Dear colleague,

The 1s energy of a Dirac electron in a Coulomb field is a stationary value of the mean energy, but not a minimum. Below I derive this for a family of trial functions with three parameters. The mean energy has a saddle there: a maximum in the ratio of the small to the large component and, with that ratio maximised at each inverse length, a minimum in the inverse length. The height of the saddle is the exact 1s energy. At the end I put in the numbers for the K level of Cu²⁸⁺.

1. PREMISES AND CONVENTIONS

The model is one electron of mass m in the field of a fixed point charge Ze. With the fine-structure constant α = e²/(4πε₀ħc) and ζ = Zα, the potential energy is

V(r) = −ζħc/r, with 0 < ζ < 1.

All energies E include the rest energy mc². I write the four-component wave function as two two-component spinors, φ (upper) and η (lower). With p = −iħ∇ and the Pauli matrices σ, the Dirac Hamiltonian acts as

upper row: (V + mc²)φ + c(σ·p)η
lower row: c(σ·p)φ + (V − mc²)η.

For total angular momentum 1/2 and an s-type upper component, set

φ = (P/r)χ, η = −i(Q/r)(σ·n)χ.

Here n is the radial unit vector, χ is a constant spinor with χ†χ = 1/(4π), and P(r) and Q(r) are real. A prime denotes d/dr.

2. THE RADIAL ENERGY FUNCTIONAL

Two derivatives are needed. First, the gradient of a radial function points along n, so

(σ·p)φ = −iħ(P/r)′(σ·n)χ = −iħ(1/r)(P′ − P/r)(σ·n)χ.

Second, for a radial function u(r) the product rule for Pauli matrices gives

(σ·∇)(u σ·n) = div(u n) + iσ·curl(u n) = u′ + 2u/r,

because the curl of a radial field u(r)n vanishes. With u = Q/r this becomes

(σ·p)η = (−iħ)(−i)[(Q/r)′ + 2Q/r²]χ = −ħ(1/r)(Q′ + Q/r)χ.

I insert both into the rows of the Hamiltonian and divide out the common factors, χ/r above and −i(σ·n)χ/r below. The Hamiltonian then acts on the pair (P, Q) as

upper: (V + mc²)P − ħc(Q′ + Q/r)
lower: ħc(P′ − P/r) + (V − mc²)Q.

Since (σ·n)² = 1, the norm is ∫(P² + Q²)dr, taken from 0 to ∞. Multiplying the upper entry by P and the lower entry by Q, adding and integrating gives the mean energy

E[P,Q] = (1/D) ∫ { V(P² + Q²) + mc²(P² − Q²) + ħc[QP′ − PQ′ − 2PQ/r] } dr,

D = ∫(P² + Q²)dr.

3. THE TRIAL FAMILY

Take

P = r^s exp(−λr), Q = −bP, with s > 0, λ > 0 and b real.

The condition s > 0 makes every integral below converge at r = 0. The derivative terms cancel at each r:

QP′ − PQ′ = −bPP′ + bPP′ = 0.

The remaining coupling term is −2PQ/r = 2bP²/r. The other combinations are P² + Q² = (1 + b²)P² and P² − Q² = (1 − b²)P². One average is left to compute, namely that of 1/r with weight P²:

⟨1/r⟩ = ∫r^(2s−1) exp(−2λr)dr / ∫r^(2s) exp(−2λr)dr
= 2λ Γ(2s)/Γ(2s+1) = 2λ/(2s) = λ/s.

The mean energy is therefore

E = [mc²(1 − b²) + 2bħcλ/s]/(1 + b²) − ζħcλ/s.

Define the dimensionless inverse length

x = ħλ/(s mc), x > 0.

Then ħcλ/s = mc²x, and

E/mc² = f(b,x) = (1 − b² + 2bx)/(1 + b²) − ζx. (A)

The exponents s and λ enter through their ratio alone. I return to this in section 7.

4. EXTREMA IN THE COMPONENT RATIO b

Hold x fixed. Put b = tan(θ/2) with −π < θ < π, which runs through every real b once. The half-angle formulas are

(1 − b²)/(1 + b²) = cos θ, 2b/(1 + b²) = sin θ,

so that (A) becomes

f = cos θ + x sin θ − ζx. (B)

The first two terms are the scalar product of the unit vector (cos θ, sin θ) with the vector (1, x), whose length is √(1 + x²). The product is largest when the vectors are parallel and smallest when they are antiparallel. Hence

maximum over b: f₊(x) = √(1 + x²) − ζx,
minimum over b: f₋(x) = −√(1 + x²) − ζx.

At the maximum, cos θ = 1/√(1 + x²) and sin θ = x/√(1 + x²). Since tan(θ/2) = (1 − cos θ)/sin θ, the maximising ratio is

b₊ = (√(1 + x²) − 1)/x.

The minimum lies half a turn away in θ. There tan(θ/2) becomes −1/tan(θ/2), so b₋ = −1/b₊.

The same result follows from a matrix. For fixed s and λ, the pairs (P, 0) and (0, −P) span a two-dimensional space, in which b is the ratio of the second coefficient to the first. By (A), the Hamiltonian in units of mc² is there the symmetric matrix with rows

(1 − ζx, x)
(x, −1 − ζx).

Its eigenvalues are f₊ and f₋. Choosing b by maximisation thus means taking the upper of the two eigenvalues.

5. MINIMUM OF THE UPPER BRANCH

Let γ = √(1 − ζ²), so that γ² + ζ² = 1 and γ > 0. The Cauchy–Schwarz inequality for the vectors (γ, ζ) and (1, x) reads

γ + ζx ≤ √(γ² + ζ²) √(1 + x²) = √(1 + x²).

Subtracting ζx gives

f₊(x) ≥ γ for every x > 0.

Equality requires the two vectors to be parallel, which fixes

x* = ζ/γ.

Therefore

min over x of max over b of E = mc²√(1 − (Zα)²). (C)

At this point √(1 + x*²) = 1/γ, and the component ratio is

b* = (1/γ − 1)/(ζ/γ) = (1 − γ)/ζ.

The lower branch behaves differently. Since f₋(x) < −ζx, it falls below any bound as x grows. Minimising over b and x together therefore has no solution: the infimum is −∞. The upper branch, in turn, is unbounded above, because √(1 + x²) > x gives f₊(x) > (1 − ζ)x. The mean energy thus has neither a lowest nor a highest value in this family.

6. THE STATIONARY POINT IS A SADDLE

From (B) the first derivatives are

∂f/∂x = sin θ − ζ, ∂f/∂θ = −sin θ + x cos θ.

Both vanish when sin θ = ζ and x = tan θ. Since x > 0 and ζ > 0, cos θ must be positive, so cos θ = γ and x = ζ/γ. This is the point found in section 5, and it is the one stationary point of f in b and x. The second derivatives there are

∂²f/∂θ² = −(cos θ + x sin θ) = −(γ + ζ²/γ) = −1/γ,
∂²f/∂θ∂x = cos θ = γ,
∂²f/∂x² = 0.

For small displacements δθ and δx, the second-order change of f is

δ²f = −δθ²/(2γ) + γ δθ δx.

Completing the square gives

δ²f = −(δθ − γ²δx)²/(2γ) + γ³δx²/2. (D)

One square has a negative coefficient and the other a positive one, so the point is a saddle. The map from θ to b is smooth with a positive derivative, so the signs are the same in the variables b and x.

Equation (D) also shows how the two-step search works. Maximising over b at each x sets δθ = γ²δx to first order and removes the negative square. What remains is the positive curvature γ³ of the upper branch in x.

7. WHY THE SADDLE HEIGHT IS THE EXACT 1s ENERGY

It remains to show that γmc² is an eigenvalue and not merely a stationary value in a restricted family. For the trial pair, P′ = (s/r − λ)P. Inserting Q = −bP into the two radial equations with eigenvalue E and dividing by P gives

upper: mc² − E − ħcbλ + (ħc/r)[b(s + 1) − ζ] = 0,
lower: −ħcλ + b(mc² + E) + (ħc/r)[s − 1 + bζ] = 0.

Each equation must hold at every r, so the constant and the coefficient of 1/r vanish separately. The 1/r terms require

b(s + 1) = ζ and 1 − s = bζ.

Multiplying the second condition by (s + 1) and using the first gives 1 − s² = ζ². With s > 0 this means s = γ, and then b = (1 − γ)/ζ = b*. The constant terms require

mc² − E = ħcbλ and ħcλ = b(mc² + E).

Eliminating λ yields (mc² − E)/(mc² + E) = b². From the two forms b = (1 − γ)/ζ = ζ/(1 + γ) it follows that b² = (1 − γ)/(1 + γ), hence

E = γmc².

The second constant condition then gives ħcλ = b(1 + γ)mc² = ζmc², that is

λ = ζmc/ħ.

All four conditions are satisfied, and x = ħλ/(γmc) = ζ/γ = x*. The eigenfunction belongs to the trial family and sits at the saddle.

To identify the level, write E − mc² = −mc²ζ²/(1 + γ). The product αc = e²/(4πε₀ħ) does not contain c, so for c → ∞ at fixed e and ħ this tends to −m(Zαc)²/2, the Schrödinger 1s energy. The large component P has no node for r > 0. The state is the 1s state, and (C) is its exact energy within the model.

The energy does not fix s and λ separately. Every pair with λ = sζmc/(γħ), combined with b = b*, has the mean energy γmc². In the space of s, λ and b the saddle point is therefore a curve, along which E is constant. For a point on this curve, the 1/r coefficient in the upper equation is

b*(s + 1) − ζ = ζ(s − γ)/(1 + γ),

which vanishes for s = γ alone. Elsewhere on the curve the mean energy is exact but the wave function is not an eigenfunction. In this family, agreement of the energy is no proof that the wave function is right.

8. WHAT HAPPENS IF b IS NOT OPTIMISED

At fixed b, equation (A) is linear in x with slope

2b/(1 + b²) − ζ.

The slope vanishes at b = b* and at b = 1/b*. This divides the possible choices of a frozen ratio as follows.

(i) For b < b* or b > 1/b* the slope is negative. The energy falls without limit as the trial function is compressed. The choice b = 0, which omits the small component, belongs here: E/mc² = 1 − ζx.

(ii) For b = b* the energy equals γmc² at every x.

(iii) For b* < b < 1/b* the slope is positive. The infimum over x is approached as x → 0 and equals cos θ = (1 − b²)/(1 + b²), which is less than γ because b > b*.

(iv) For b = 1/b* the slope is zero again, and the energy is −γmc² at every x.

The largest of these infima is γ, reached at b = b*. Exchanging the order of the two searches thus leaves the result unchanged:

max over b of inf over x of f = min over x of max over b of f = γ.

9. THE K LEVEL OF Cu²⁸⁺

This ion has nuclear charge number Z = 29 and one electron. The numbers below are those of the model in section 1, with a fixed point nucleus. The parameters are

ζ = Zα = 0.21162
γ = √(1 − ζ²) = 0.97735
x* = ζ/γ = 0.21653
b* = (1 − γ)/ζ = 0.10702
1/λ = ħ/(ζmc) = 1.82 pm.

The binding energy of the K electron is

mc² − E = mc²(1 − γ) = 11.573 keV.

The Schrödinger value mc²ζ²/2 is 11.442 keV. The Dirac value is larger by 131 eV, with the sign that follows from 1 − γ = ζ²/(1 + γ) and γ < 1.

To see the saddle, compare E − mc² at five points. In the first three x is held at x*; in the last two b is maximised again at the new x.

x = x*, b = b*: −11.57 keV
x = x*, b = b*/2: −14.53 keV
x = x*, b = 2b*: −22.90 keV
x = x*/2, b = b₊(x): −8.722 keV
x = 2x*, b = b₊(x): −0.9724 keV

Changing b either way lowers the energy. Changing x either way, with b following its maximum, raises it.

The plot below shows E − mc² against x for Z = 29, with b maximised at each x and with b frozen at three values. The curve for b₊(x) has its minimum at x* = 0.217, where it touches the horizontal line for b = b*, while the other two frozen ratios give lower energies there. For b = 0 the energy falls steadily as x grows and passes below the K level.

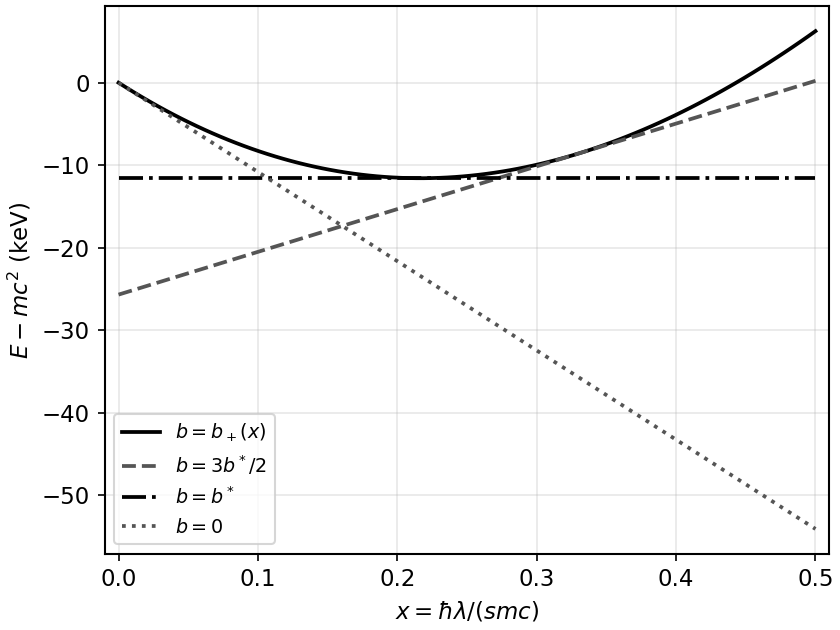

Now take the Schrödinger 1s shape as a trial function: s = 1 and λ = ζmc/ħ, so that x = ζ. With b maximised, E lies 5.74 eV above the exact level, as the bound f₊ ≥ γ demands. With b = 0 and the same shape, E − mc² = −ζ²mc² = −22.88 keV, which lies below the exact level and is twice the Schrödinger energy.

Compressing that b = 0 function further brings E down to −mc² when 1 − ζx = −1, that is at x = 2/ζ. For s = 1 this corresponds to 1/λ = ζħ/(2mc) = 0.0409 pm, and a still smaller length gives a still lower energy. The calculation that maximises over b first and then minimises over x instead stops at the K level, with a binding energy of 11.573 keV.